GRINDING POWER AND TANGENTIAL FORCE FROM SPECIFIC ENERGY

Statement

A cup wheel of rim radius R and rim speed v_s thins a rotating wafer of radius r_w uniformly, at feed f (thickness per time). Its thin rim cuts along one arc from the wafer centre to the wafer edge, and the in-plane cutting forces point along the rim. Let u be the work of these forces per removed volume. Then

P = π r_w² f u,

and, in the limit of wafer speed small against v_s,

F_t = π r_w² f u / v_s,  F_n = F_t / q.

P is the cutting power from both spindles together. F_t is the sum of the magnitudes of the local forces, which equals the wheel torque divided by R. The force ratio is q = F_t/F_n.

Two-zone model

Split the wafer at r_w/2 into a disc with 1/4 of the area and a ring with 3/4. One contact cuts each zone, and its force acts at the zone's outer edge. The wafer turns at angular speed ω, opposite to the wheel. With

F₀ = π r_w² f u / v_s,  ε = ω r_w² / (2 R v_s),

the two forces are

F₁ = F₀ (1/4)/(1 + ε/4),  F₂ = F₀ (3/4)/(1 + ε).

For ε → 0 their sum is F₀, the general statement.

Numbers

A model hard-oxide wafer of diameter 100 mm has r_w = 50 mm. The assumed parameters are u = 100 J/mm³ and q = 0.2. The process has f = 500 nm/s, v_s = 30 m/s, R = 150 mm and 2 wafer turns per second.

P = 393 W
F₀ = 13.1 N
F_n = F₀/q = 65.4 N
ε = 0.00349

At this ε, F₁ + F₂ lies 0.283 % below F₀. The continuous arc, derived below, lies 0.174 % below F₀.

Proof

1. Power. The wafer loses the volume π r_w² f per unit time. Multiplication by u gives P.

2. Slip speed. Put the wafer centre at the origin and the wheel centre at (R, 0). A rim point at wheel angle θ from the wafer centre has

x = R(1 − cos θ),  y = R sin θ,

rim direction t = (sin θ, cos θ) and wafer velocity w = ω(−y, x). Since r² = x² + y² = 2R²(1 − cos θ),

t·w = −ωR(1 − cos θ) = −ωr²/(2R).

The slip along the rim is therefore

v(r) = v_s + ωr²/(2R).

3. Two zones. A zone of area A and outer radius r obeys F v(r) = u f A. Inserting r = r_w/2 and r = r_w gives F₁ and F₂.

4. Continuous arc. The ring between r and r + dr needs the force 2πr f u dr / v(r). Integration from 0 to r_w gives

F_t = F₀ ln(1 + ε)/ε.

The arc reaches the wafer edge, so r_w ≤ 2R and ε ≤ ωr_w/v_s. Small wafer speed thus means ε → 0, where F_t → F₀. Division by q gives F_n.

5. Comparison. To first order in ε, the two-zone sum is F₀(1 − 13ε/16) and the arc gives F₀(1 − ε/2). The two-zone sum is lower because each force is placed where the slip in its zone is largest. Both have the same limit F₀.

How far does the tangential force fall below F₀ as ε grows? The plot shows the continuous-arc force F_t and the two-zone sum F₁ + F₂, each divided by F₀, against ε, the only parameter on which these ratios depend. Both curves are close to 1 at the model wafer's ε = 0.00349, but at ε = 0.1 the arc lies 4.69 % and the two-zone sum 7.43 % below F₀.

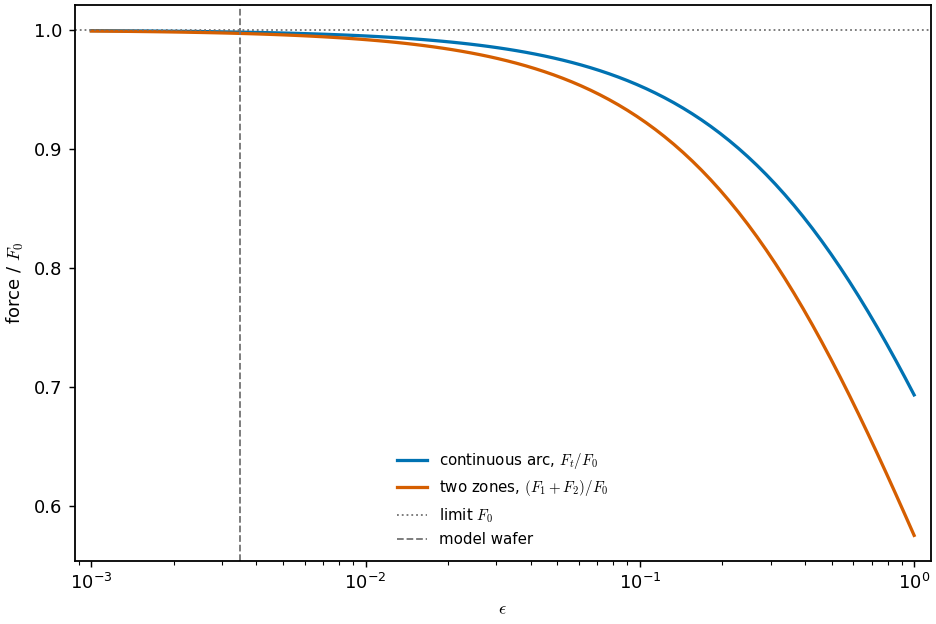

